Dear colleague,

In the limit a/λ → 0, at a fixed ratio of particle to gas conductivity, a particle of radius a in a gas of mean free path λ drifts towards the cold side at a speed that depends on neither its size nor its conductivity. Here is the derivation, with the scales that bound it.

DIMENSIONS

Let T′ = dT/dz, with λ|T′| ≪ T. To first order in T′,

v = −(νT′/T) Φ(s, a/λ, κp/κt).

Here ν = μ/ρ is the kinematic viscosity, s the fraction of molecules reflected diffusely at the local surface temperature (the rest specularly), and κp the particle conductivity. I take κt = 15kμ/(4m) for translational conduction in the gas and omit rotational exchange with the surface. Further, w = √(2kT/m) and λ = √π μw/(2p).

FREE-MOLECULAR LIMIT, a ≪ λ

With C the molecular velocity over w, the incident gas has

f = f₀[1 + b(C² − 5/2)C_z], b = −3νT′/(Tw).

Let u = v/w, and let the surface temperature be T(1 + τ cos θ), θ measured from +z. Specular reflection from a sphere is isotropic and adds no force. The b term carries no excess number flux to the surface, so diffuse recoil comes from u and τ alone:

force/(a²p) = (4√π/3)b − (16√π/3)(1 + πs/8)u − (πs/3)τ.

Heat conduction through the particle requires

τ/(√π B) = −5b/8 + u/4 − τ/√π,
B = spwa/(√π κp T) = (4s/15)(κt/κp)(a/λ).

Setting the force to zero, with g = B/(1 + B), gives

Φ = (3/4)(1 + 5πsg/32)/(1 + πs/8 + πsg/64).

As a/λ → 0 at fixed κp/κt, B → 0 and Waldmann's velocity follows:

v = −3νT′/[4T(1 + πs/8)].

CORRECTIONS AND CROSSOVERS

Reflection, at B = 0: for small s, Φ ≈ (3/4)(1 − πs/8). Near s = 1, Φ rises by the factor 1 + π(1 − s)/(8 + π). The two drag terms would be equal at s = 8/π, which exceeds 1, so there is no crossover.

Conductivity: for B ≪ 1, Φ grows by the factor 1 + πs(36 + 5πs)B/[32(8 + πs)]. For B ≫ 1,

Φ ≈ (3/4){(1 + 5πs/32)/(1 + 9πs/64) − 16πs(36 + 5πs)/[(64 + 9πs)²B]}.

The crossover is B = 1.

The conductivity crossover is plotted here as Φ against B for a ≪ λ, with s held at 0.1, 0.5 and 1. Each curve is flat at Waldmann's value for small B, rises around B = 1 and levels off again for large B. The rise is largest for fully diffuse reflection.

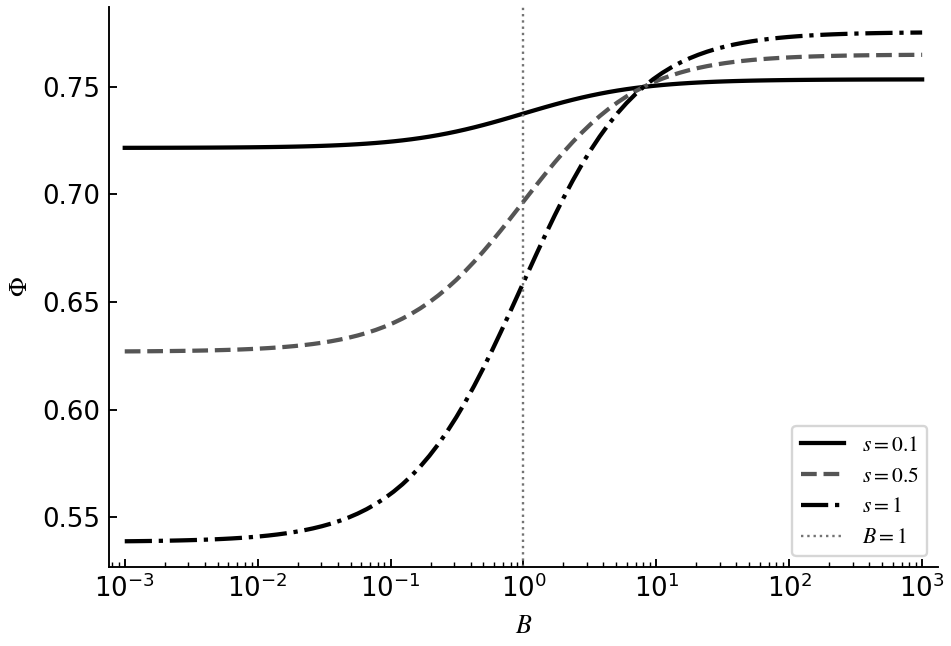

Size: for a ≫ λ, assume Stokes flow, continuous temperature and Maxwell's creep law, slip = σν∇ₜT/T, with σ the creep coefficient and ∇ₜ the gradient along the surface. A force-free sphere moves at minus the mean slip, so Φ = 2σ/(2 + X), where X = κp/κg and κg is the total gas conductivity. This tends to σ(1 − X/2) for small X and (2σ/X)(1 − 2/X) for large X. The scale a = λ separates the two regimes.

Diffusion, for a ≪ λ and B ≪ 1: drift and Brownian spreading balance over

ℓ = kT/|thermal force| = mwT/(4√π μa²|T′|),

independent of pressure and s. With uniform coefficients and reflecting walls, the concentration falls across a gap L by the fraction 1 − exp(−L/ℓ): L/ℓ for L ≪ ℓ, and 1 for L ≫ ℓ.

YOUR TOOL

Take a titanium nitride particle of diameter 5 nm in nitrogen (28 amu) at 10 kPa, 400 K and 10 K/mm. I assume μ = 2.2 × 10⁻⁵ Pa s, s = 0.9 and κp = 10 W/(m K), so these are model results.

λ = 950 nm; λ/a = 380
B = 1.55 × 10⁻⁶
speed = 3.62 mm/s towards the cold side
speed at s = 0: 4.90 mm/s; at s = 1: 3.52 mm/s
ℓ = 0.930 mm

At fixed T and μ the speed scales as 1/p, and λ = a is reached at 3.80 MPa. B = 1 would need a/λ = 1700, so for this particle material the size crossover comes before the conductivity crossover.